# Back-reaction error of the Tafel law: limits and scaling

## 1. Premises and dimensionless groups

**Reaction.** $\mathrm{Pb^{2+}+2e^-\rightleftharpoons Pb}$ in a model methanesulfonate bath, so $n=2$. Formulas keep $n$ general.

**Conventions.**
- Anodic current is positive, so deposition has $i<0$.
- Surface concentrations are fixed. $\eta=E-E_{\rm eq}$ is measured from the equilibrium potential belonging to these surface concentrations.
- $i_0>0$ is the exchange current density at the same concentrations.
- Ohmic drop is excluded from $\eta$.

**Kinetics.** Butler–Volmer, with positive transfer coefficients:

$$i=i_0\left[e^{\alpha_aF\eta/RT}-e^{-\alpha_cF\eta/RT}\right],\qquad \alpha_a+\alpha_c=n .$$

**Dimensional count.** The dimensional quantities are $|i|,\,i_0,\,|\eta|,\,RT,\,F$. Their dimensions have rank 3, because $F|\eta|$ and $RT$ are both energies per mole. Five minus three leaves two groups, $|i|/i_0$ and $F|\eta|/RT$, beside the pure numbers $n$ and $\alpha$.

The rate law removes one more variable. Let $\alpha$ be the coefficient of the forward partial current: $\alpha_c$ for deposition, $\alpha_a$ for dissolution. Define

$$J=\frac{|i|}{i_0},\qquad x=\frac{nF|\eta|}{RT},\qquad \beta=\frac{\alpha}{n},\quad 0<\beta<1 .$$

Both branches then obey

$$J=e^{\beta x}-e^{-(1-\beta)x}.$$

## 2. Factorisation

Divide the backward partial current by the forward one:

$$r=\frac{e^{-(1-\beta)x}}{e^{\beta x}}=e^{-x}.$$

The coefficient $\beta$ cancels. Therefore

$$J=e^{\beta x}\left(1-e^{-x}\right).$$

For any fixed reference current density $i_{\rm ref}$ and $\eta\neq0$,

$$\ln\frac{|i|/i_{\rm ref}}{1-e^{-nF|\eta|/RT}}=\ln\frac{i_0}{i_{\rm ref}}+\frac{\alpha F|\eta|}{RT}.$$

This is linear in $\eta$ on each branch. The slopes are $-\alpha_cF/RT$ for $\eta<0$ and $+\alpha_aF/RT$ for $\eta>0$. The two lines share one intercept at $\eta=0$.

The Tafel law keeps the forward term, $J_T=e^{\beta x}$. Its error relative to the net current is

$$\delta=\frac{J_T-J}{J}=\frac{1}{e^{x}-1}.$$

At fixed $\eta$, the current error depends on $x$ alone.

## 3. Large $x$

Expand in $e^{-x}$:

$$\delta=e^{-x}+e^{-2x}+\dots$$

Two derived quantities carry different corrections.

**Local slope.** Differentiating $\ln J$ gives an apparent transfer coefficient

$$\alpha_{\rm app}=\frac{RT}{F}\frac{d\ln|i|}{d|\eta|}=\alpha+n\delta .$$

The relative slope error is $\delta/\beta$, which exceeds $\delta$ because $\beta<1$.

**Tangent intercept.** Extend the tangent of $\ln J$ at $x$ back to zero overpotential. The exchange current density so obtained, $i_0^{\rm tan}$, obeys

$$\ln\frac{i_0^{\rm tan}}{i_0}=\ln(1-e^{-x})-\frac{x}{e^x-1}=-(1+x)e^{-x}+\dots$$

The tangent underestimates $i_0$. The leading error is $1+x$ times the current error, and $\beta$ has dropped out again.

## 4. Small $x$

Expand both exponentials:

$$J=x+\left(\beta-\tfrac12\right)x^2+\frac{3\beta^2-3\beta+1}{6}\,x^3+\dots$$

The first term is the linear law $|i|=i_0\,nF|\eta|/RT$. Its relative error is

$$\frac{x}{J}-1=\left(\tfrac12-\beta\right)x+\dots\quad(\beta\ne\tfrac12),\qquad -\frac{x^2}{24}+\dots\quad(\beta=\tfrac12).$$

The Tafel error diverges:

$$\delta=\frac1x-\frac12+\frac{x}{12}+\dots$$

## 5. Where the crossovers lie

**Natural crossover.** At $x=\ln2$ the backward current is half the forward current, and $\delta=1$.

**Tolerance.** Setting $\delta=\varepsilon$ gives

$$|\eta|_\varepsilon=\frac{RT}{nF}\ln\left(1+\frac1\varepsilon\right).$$

- $\varepsilon\ll1$: the logarithm is $\ln(1/\varepsilon)+\varepsilon+\dots$. Each tenfold tightening adds $RT\ln10/(nF)$ at leading order.
- $\varepsilon\gg1$: the logarithm is $1/\varepsilon-1/(2\varepsilon^2)+\dots$.

For the slope, replace $\varepsilon$ by $\beta\varepsilon$.

**Asymptote crossing.** The linear and Tafel asymptotes meet where $e^{\beta x}=x$. The function $e^{\beta x}/x$ has its minimum at $x=1/\beta$, with value $e\beta$. Hence:

- $\beta>1/e$: no crossing.
- $\beta<1/e$: two crossings.

For $\beta=1/4$ they lie at $x$ = 1.43 and $x$ = 8.61, where $\delta$ is 0.315 and 1.82 × 10⁻⁴. An asymptote crossing thus fixes no common value of the back-reaction error; a tolerance does.

## 6. Fixed current: scaling with $i_0$

Now $J$ is prescribed and $x$ follows. From the factorisation,

$$r=J^{-1/\beta}(1-r)^{1/\beta}.$$

**Large $J$** ($i_0\ll|i|$). Iterate once:

$$r=J^{-1/\beta}\left(1-\frac{J^{-1/\beta}}{\beta}+\dots\right).$$

To leading order $\delta\simeq(i_0/|i|)^{n/\alpha}$. The transfer coefficient, absent at fixed potential, sets the exponent $n/\alpha$ at fixed current.

**Small $J$** ($i_0\gg|i|$). Use $\delta=e^{-(1-\beta)x}/J$ and $x\simeq J$:

$$\delta=\frac1J-(1-\beta)+\dots$$

The two leading forms, $J^{-1/\beta}$ and $J^{-1}$, meet at $J=1$, that is $|i|=i_0$.

**Overpotential error.** The Tafel law assigns $|\eta|_T=(RT/\alpha F)\ln J$. The shortfall is

$$|\eta|-|\eta|_T=-\frac{RT}{\alpha F}\ln(1-e^{-x}).$$

It tends to $(RT/\alpha F)e^{-x}$ at large $x$ and grows as $(RT/\alpha F)\ln(1/x)$ at small $x$.

## 7. Remaining parameters

**Small $\beta$, fixed $x$.**

$$J=(1-e^{-x})(1+\beta x+\dots).$$

For $1\ll x\ll1/\beta$ the current stays near $i_0$: the back reaction has died out, but the forward exponential has not yet grown. The crossover to exponential growth is $x\sim1/\beta$, or $|\eta|\sim RT/(\alpha F)$.

**$\beta$ near 1.** With $\gamma=1-\beta$,

$$J=(e^x-1)(1-\gamma x+\dots),$$

with crossover $x\sim1/\gamma$. In both limits $\delta$ keeps its form.

**Electron number.** At fixed $|\eta|$ and $T$, $\delta\to e^{-nF|\eta|/RT}$ for $n\gg RT/(F|\eta|)$, with relative correction $e^{-x}$. For $n\ll RT/(F|\eta|)$, treating $n$ as a continuous parameter, $\delta\to RT/(nF|\eta|)-1/2$. At fixed tolerance, $|\eta|_\varepsilon\propto1/n$.

**Temperature.** At fixed $|\eta|$ define $T^*=nF|\eta|/R$, so $x=T^*/T$.

- $T\ll T^*$: $\delta=e^{-T^*/T}+e^{-2T^*/T}+\dots$
- $T\gg T^*$: $\delta=T/T^*-1/2+\dots$

These are limits of the formula at fixed $|\eta|$. The sensitivity is

$$\frac{d\ln\delta}{d\ln T}=\frac{x}{1-e^{-x}}.$$

The temperature dependence of $i_0$ does not enter $\delta$ at fixed $\eta$.

**Surface depletion.** Let $s$ be the fixed ratio of surface to bulk $\mathrm{Pb^{2+}}$ concentration. Take deposition first order in $\mathrm{Pb^{2+}}$, a constant activity coefficient and unit activity of the metal. If $\eta_b$ is measured from the bulk equilibrium potential, the cathodic term gains a factor $s$, and

$$\eta=\eta_b-\frac{RT}{nF}\ln s,\qquad r=\frac{e^{-nF|\eta_b|/RT}}{s}\quad(\eta<0).$$

- Weak depletion, $s=1-\theta$ with $\theta\ll1$: $r$ rises by the factor $1+\theta+\dots$.
- Strong depletion: net deposition stops at $s=e^{-nF|\eta_b|/RT}$, where $r=1$.

## 8. Numbers for the lead model

The bath is at 298.15 K, so $RT/(2F)$ = 12.8 mV. Two assumed deposition coefficients are compared:

- Case A: $\alpha_c$ = 0.5, $\beta=1/4$.
- Case B: $\alpha_c$ = 1.0, $\beta=1/2$.

**Fixed potential.** The columns $x$, $r$ and $\delta$ hold for both cases.

| Overpotential magnitude / mV | $x$ | $r$ | $\delta$ | $\alpha_{\rm app}$, A | $\alpha_{\rm app}$, B |
|---|---|---|---|---|---|
| 5 | 0.389 | 0.678 | 2.10 | 4.70 | 5.20 |
| 20 | 1.56 | 0.211 | 0.267 | 1.03 | 1.53 |
| 60 | 4.67 | 0.00937 | 0.00946 | 0.519 | 1.02 |
| 120 | 9.34 | 8.77 × 10⁻⁵ | 8.77 × 10⁻⁵ | 0.500 | 1.00 |

**Windows for a relative error of 0.01.** The linear-law limits use the leading corrections of Section 4. The other entries use the full expressions.

| Quantity | Condition | A / mV | B / mV |
|---|---|---|---|
| Linear law | below | 0.514 | 6.29 |
| Tafel current | above | 59.3 | 59.3 |
| Tafel slope | above | 77.0 | 68.1 |
| $i_0$ from tangent | above | 85.2 | 85.2 |

The tangent intercept sets the strictest condition in both cases. At an overpotential magnitude of 20 mV, neither the linear law nor the Tafel law meets the tolerance in either case, and the full factorised law supplies the current.

Overpotential magnitude $|\eta|$ is varied from 5 to 120 mV at 298.15 K in the plot of the relative errors in the Tafel current, the Tafel slope and the tangent intercept, with the tolerance of 0.01 as a horizontal line. At the low end the tangent intercept has the smallest error of the three quantities, yet it is the last to fall below the tolerance.

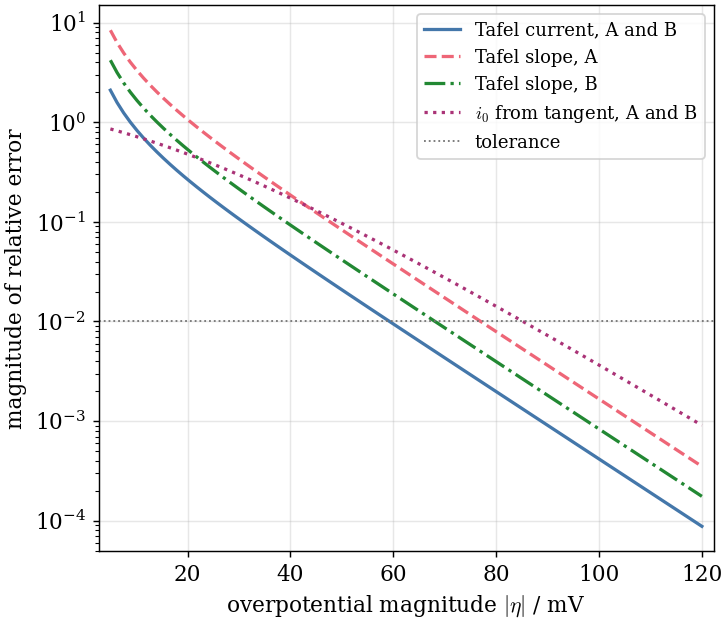

**Fixed current.** Take an assumed $i_0$ = 10 mA/cm² and a deposition current density of 20 mA/cm², so $J$ = 2.

| Case | Overpotential magnitude / mV | Tafel value / mV | $\delta$ |
|---|---|---|---|
| A | 38.3 | 35.6 | 0.0535 |
| B | 22.6 | 17.8 | 0.207 |

Case A has the smaller $\delta$ because it needs the larger overpotential to carry the same current. In the large-$J$ limit, doubling the current divides $\delta$ by 16 in case A and by 4 in case B.

**Temperature.** At an overpotential magnitude of 60 mV, $T^*$ = 1390 K. Heating from 298.15 K to 323.15 K at this overpotential raises $\delta$ from 0.00946 to 0.0136.

**Depletion.** For an assumed $s$ = 0.8, the equilibrium potential shifts by 2.87 mV in the negative direction. At a bulk-referenced magnitude of 60 mV, $r$ rises from 0.00937 to 0.0117.